# Azimuths of multiple-beam settings in a Renninger scan

## Premises and conventions

I use reciprocal lengths without the factor $2\pi$, so a wave vector has length $1/\lambda$. A reflection by the reciprocal-lattice vector $\mathbf h$ takes the incident wave vector $\mathbf k_0$ to $\mathbf k_0+\mathbf h$. The premises are:

1. The crystal is perfect, scattering is elastic, and the refractive index is set to one. All wave vectors then have the same length $1/\lambda$.
2. The primary reflection $\mathbf h$ stays exactly at its Bragg condition while the crystal turns about $\mathbf h$.
3. $h=|\mathbf h|<2/\lambda$, so that this Bragg condition can be met at a nonzero distance from back-reflection.

The secondary node is a reciprocal-lattice vector $\mathbf g$ that does not lie on the line through the origin along $\mathbf h$. I look for every azimuth at which $\mathbf g$ diffracts together with $\mathbf h$.

I work in axes fixed to the crystal. Let $\mathbf u_3=\mathbf h/h$, and let $\mathbf u_1,\mathbf u_2,\mathbf u_3$ be orthonormal and right-handed. In these axes the crystal rests and the Ewald sphere moves. Its centre, seen from the origin of reciprocal space, is $\mathbf C=-\mathbf k_0$.

I define the azimuth $\psi$ as the angle from $\mathbf u_1$ to the component of $\mathbf C$ normal to $\mathbf h$, counted positive towards $\mathbf u_2$. With a beam fixed in the laboratory, an increase of $\psi$ is a turn of the crystal about $\mathbf h$ in the negative sense.

## Step 1: the path of the sphere centre

The origin and the node $\mathbf h$ both lie on the sphere:

$$|\mathbf C|^2=\frac1{\lambda^2},\qquad |\mathbf h-\mathbf C|^2=\frac1{\lambda^2}.$$

Subtracting the first equation from the second gives $h^2-2\,\mathbf h\cdot\mathbf C=0$. The component of $\mathbf C$ along $\mathbf h$ is therefore $h/2$. The first equation then fixes the length of the normal component:

$$\kappa=\sqrt{\frac1{\lambda^2}-\frac{h^2}{4}} .$$

Premise 3 makes $\kappa$ real and positive. Hence

$$\mathbf C(\psi)=\frac h2\,\mathbf u_3+\kappa\,(\cos\psi\,\mathbf u_1+\sin\psi\,\mathbf u_2).$$

During the scan the centre runs on a circle of radius $\kappa$ in the plane that bisects $\mathbf h$. With the Bragg angle $\theta$ of the primary reflection, $\sin\theta=\lambda h/2$, the radius is $\kappa=\cos\theta/\lambda$.

## Step 2: the secondary node meets the sphere

I split the secondary vector in the same axes:

$$\mathbf g=g_p\,\mathbf u_3+g_n\,(\cos\psi_0\,\mathbf u_1+\sin\psi_0\,\mathbf u_2),\qquad g_n>0 .$$

Here $g_p$ carries a sign, $g_n$ is a length, and $g^2=g_p^2+g_n^2$. The angle $\psi_0$ is the azimuth of the node itself.

To tell inside from outside I use the function

$$D(\psi)=\frac1{\lambda^2}-|\mathbf g-\mathbf C(\psi)|^2 .$$

It is positive when the node is inside the sphere, zero on the sphere and negative outside. Since $|\mathbf C|^2=1/\lambda^2$, expanding the square leaves

$$D(\psi)=2\,\mathbf g\cdot\mathbf C-g^2 .$$

The scalar product follows from the two decompositions:

$$\mathbf g\cdot\mathbf C=\frac{g_p h}{2}+\kappa g_n(\cos\psi_0\cos\psi+\sin\psi_0\sin\psi)
=\frac{g_p h}{2}+\kappa g_n\cos(\psi-\psi_0).$$

Therefore

$$D(\psi)=2\kappa g_n\cos(\psi-\psi_0)-(g^2-g_p h).$$

Setting $D=0$ gives the result

$$\boxed{\;\psi=\psi_0\pm\beta,\qquad
\cos\beta=\frac{g^2-g_p h}{2g_n\sqrt{1/\lambda^2-h^2/4}}\;},\qquad 0\le\beta\le\pi .$$

The sign of the right-hand side belongs to the stated azimuth, which follows $-\mathbf k_0$. If the azimuth follows the normal component of $+\mathbf k_0$ instead, every setting moves by $\pi$. The formula then reads $\psi=\psi_0\pm(\pi-\beta)$ with the same $\beta$.

## Step 3: when a crossing exists

A real $\beta$ requires $|g^2-g_p h|\le 2g_n\kappa$. I can give this condition a geometric form. Define

$$w=\frac{g^2-g_p h}{2g_n}=\kappa\cos\beta .$$

The point with component $h/2$ along $\mathbf h$ and component $w$ along the normal part of $\mathbf g$ is equidistant from the origin, $\mathbf h$ and $\mathbf g$. It lies in their plane, so it is the circumcentre of the triangle they form. Its squared distance from the origin is

$$\rho^2=\frac{h^2}{4}+w^2=\frac{g^2\,|\mathbf h-\mathbf g|^2}{4g_n^2}.$$

For the last equality I put everything over $4g_n^2$. The numerator is

$$g_n^2h^2+(g^2-g_ph)^2=g^2h^2+g^4-2g^2g_ph=g^2|\mathbf h-\mathbf g|^2,$$

where I used $g_n^2+g_p^2=g^2$. The condition $|w|\le\kappa$ is thus the same as $\rho\le1/\lambda$: the circumscribed circle of the three nodes must fit on the Ewald sphere.

For $\rho<1/\lambda$ there are two sphere centres, at distances $\pm\kappa\sin\beta$ from the plane of the three nodes. They are mirror images in that plane, and they are the two settings $\psi_0\pm\beta$. For $\rho=1/\lambda$ they merge into one tangent setting.

## Step 4: which setting is the entry

Differentiation gives

$$\frac{dD}{d\psi}=-2\kappa g_n\sin(\psi-\psi_0).$$

For $0<\beta<\pi$ the slope at $\psi_0-\beta$ is $+2\kappa g_n\sin\beta$, and at $\psi_0+\beta$ it has the opposite sign. With increasing $\psi$ the node enters the sphere at $\psi_0-\beta$ and leaves it at $\psi_0+\beta$. It stays inside over an azimuth range $2\beta$. Reversing the scan exchanges the names of entry and exit but leaves both azimuths in place.

The separation $2\beta$ does not contain the zero of the azimuth circle. For $\cos\beta\ne0$ it can be solved for the wavelength when the lattice is known:

$$\frac1{\lambda^2}=\frac{h^2}{4}+\frac{w^2}{\cos^2\beta}.$$

I also want the response of $\beta$ to a small change of the inputs. At fixed lattice $w$ is constant, and $\cos\beta=w/\kappa$ gives $d\beta=\cot\beta\,d\kappa/\kappa$. From $\kappa^2=1/\lambda^2-h^2/4$ I get

$$\frac{d\kappa}{\kappa}=-\frac{1}{\lambda^2\kappa^2}\frac{d\lambda}{\lambda}=-\frac{1}{\cos^2\theta}\,\frac{d\lambda}{\lambda}.$$

For a cubic crystal with lattice parameter $a$, all reciprocal vectors scale as $1/a$. So $\beta$ depends on $a$ and $\lambda$ through $\lambda/a$, and

$$\frac{d\beta}{d\ln a}=-\frac{d\beta}{d\ln\lambda}=\frac{\cot\beta}{\cos^2\theta}\qquad(0<\beta<\pi).$$

## Step 5: the partner node and the mirror lines

The pair of one node is symmetric about its own $\psi_0$. This alone does not make $\psi_0$ a mirror line of the whole scan, because the settings of all other nodes must map onto each other too. I therefore collect the operations that do this.

**Partner node.** From Step 1,

$$\mathbf h-\mathbf C(\psi)=\mathbf C(\psi+\pi).$$

The vector $\mathbf h-\mathbf g$ is also a reciprocal-lattice vector, and

$$|(\mathbf h-\mathbf g)-\mathbf C(\psi+\pi)|=|\mathbf C(\psi)-\mathbf g| .$$

So $\mathbf h-\mathbf g$ does at $\psi+\pi$ what $\mathbf g$ does at $\psi$. The list of settings repeats after $\pi$, with entries mapped to entries.

**Rotation.** If the lattice has an $n$-fold axis along $\mathbf h$, the rotated node has the same $g_p$, $g_n$ and $\beta$, while $\psi_0$ moves by $2\pi/n$. The list repeats after $2\pi/n$.

**Mirror plane.** If a mirror plane of the lattice contains $\mathbf h$ and has azimuth $\psi_m$, it sends $\psi_0$ to $2\psi_m-\psi_0$ and keeps $\beta$. The entry $\psi_0-\beta$ goes to $(2\psi_m-\psi_0)+\beta$, which is the exit of the mirrored node. So $\psi_m$ is a mirror line of the list, and the reflection exchanges entry and exit.

For $\mathbf h=222$ in a cubic lattice I choose

$$\mathbf u_1=\frac{[1,1,-2]}{\sqrt6},\qquad \mathbf u_2=\frac{[-1,1,0]}{\sqrt2},\qquad \mathbf u_3=\frac{[1,1,1]}{\sqrt3}.$$

Cyclic permutations of the three indices are rotations by $\pm2\pi/3$ about $\mathbf h$. Exchanging the first two indices is the reflection $\psi\to-\psi$. Together with the partner shift $\pi$, the rotation gives the shift $\pi-2\pi/3=\pi/3$. Combining this shift with $\psi\to-\psi$ gives the reflections $\psi\to n\pi/3-\psi$ for integer $n$. The list of settings thus has period $\pi/3$ and mirror lines at every multiple of $\pi/6$.

## Step 6: the 222 formula in indices

Let $\mathbf g$ have indices $HKL$, and write $N=H^2+K^2+L^2$ and $s=H+K+L$. Then

$$g^2=\frac{N}{a^2},\qquad g_p h=\mathbf g\cdot\mathbf h=\frac{2s}{a^2},\qquad g_n^2=\frac{N-s^2/3}{a^2},\qquad \frac{h^2}{4}=\frac3{a^2}.$$

The general result becomes

$$\cos\beta=\frac{N-2s}{2\sqrt{N-s^2/3}\,\sqrt{(a/\lambda)^2-3}} .$$

The azimuth $\psi_0$ has its cosine proportional to $(H+K-2L)/\sqrt6$ and its sine proportional to $(K-H)/\sqrt2$, with the common positive factor $1/(a g_n)$.

I next select the nodes that can feed the 222 beam by two successive reflections, $\mathbf g$ followed by $\mathbf h-\mathbf g$. The amplitude of this path is proportional to $F_{\mathbf g}F_{\mathbf h-\mathbf g}$. I assume identical spherical atoms on the diamond sites, with nonzero form factors. The face-centred lattice admits indices that are all even or all odd. The two-atom basis at $(0,0,0)$ and $(\frac14,\frac14,\frac14)$ contributes the factor $1+e^{i\pi s/2}$.

For the primary reflection $s=6$, and this factor is zero. For the two-step path, $\mathbf h-\mathbf g$ has index sum $6-s$, and

$$\left(1+e^{i\pi s/2}\right)\left(1+e^{i\pi(6-s)/2}\right)=2i\sin\frac{\pi s}{2}.$$

The product vanishes for even $s$ and has modulus 2 for odd $s$. Under these premises the nodes with all indices odd supply the two-step path. This set maps onto itself under index permutations and under $\mathbf g\to\mathbf h-\mathbf g$, so the period and the mirror lines of Step 5 hold for it.

## Numerical illustration: model of a Ge 222 scan at Cu K$\alpha_1$

I take a model diamond-structure crystal with an assumed lattice parameter $a=$ 5.66 Å and an assumed wavelength $\lambda=$ 1.54 Å. The azimuths below belong to this model.

The primary Bragg angle is $\theta=$ 28.12°, and the centre of the Ewald sphere runs on a circle of radius $\kappa=$ 3.242$\,/a$.

For $\mathbf g=(1,1,-1)$ I have $N=3$ and $s=1$, so $N-2s=1$ and $N-s^2/3=8/3$. The formula gives $\cos\beta=$ 0.09446 and $\beta=$ 84.58°. The other rows follow in the same way.

| $\mathbf g$ | $N-2s$ | $N-s^2/3$ | $\psi_0$ (°) | $\beta$ (°) | entry (°) | exit (°) |
|---|---|---|---|---|---|---|
| $(1,1,-1)$ | 1 | 8/3 | 0 | 84.58 | -84.58 | 84.58 |
| $(1,1,3)$ | 1 | 8/3 | 180.00 | 84.58 | 95.42 | 264.58 |
| $(3,1,1)$ | 1 | 8/3 | -60.00 | 84.58 | -144.58 | 24.58 |
| $(1,1,-3)$ | 13 | 32/3 | 0 | 52.12 | -52.12 | 52.12 |
| $(3,1,-1)$ | 5 | 8 | -30.00 | 74.18 | -104.18 | 44.18 |

The second row is the partner $\mathbf h-\mathbf g$ of the first, shifted by $\pi$. The third row is a rotated copy of the second, and its exit lies $\pi/3$ below the exit of the first row.

Step 4 gives the wavelength at which a node lies on the Ewald sphere, plotted here against $\psi-\psi_0$ for three nodes of the table at fixed $a=$ 5.66 Å. The horizontal line at $\lambda=$ 1.54 Å cuts each curve at the entry on the left and at the exit on the right. With increasing wavelength the two settings approach each other and merge at the top of the curve, the tangent setting, above which the node has no crossing.

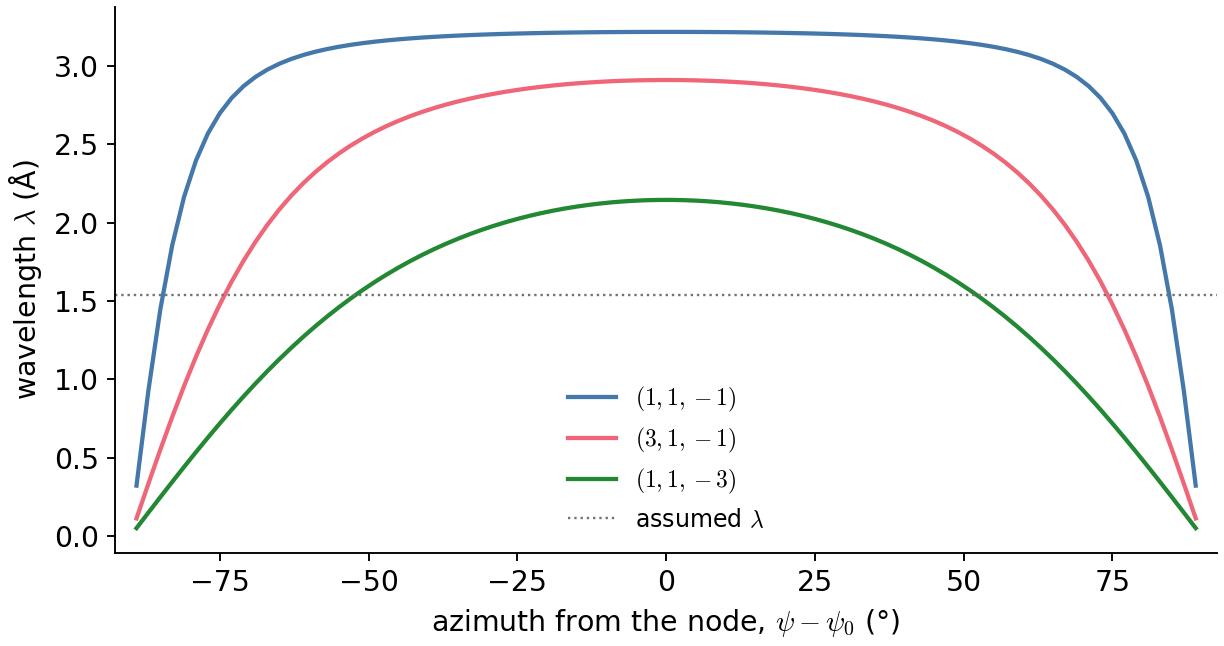

The period and the mirror lines reduce the tabulated settings to the sector $0\le\psi\le\pi/6$. The first three rows give one azimuth there, 24.58°. The node $(1,1,-3)$ gives 7.88°, and $(3,1,-1)$ gives 15.82°.

The response formula shows how the assumed lattice parameter enters. For a relative increase of $a$ by 0.001 at fixed $\lambda$, the entry-exit separation $2\beta$ of $(1,1,-3)$ grows by 0.115° to first order.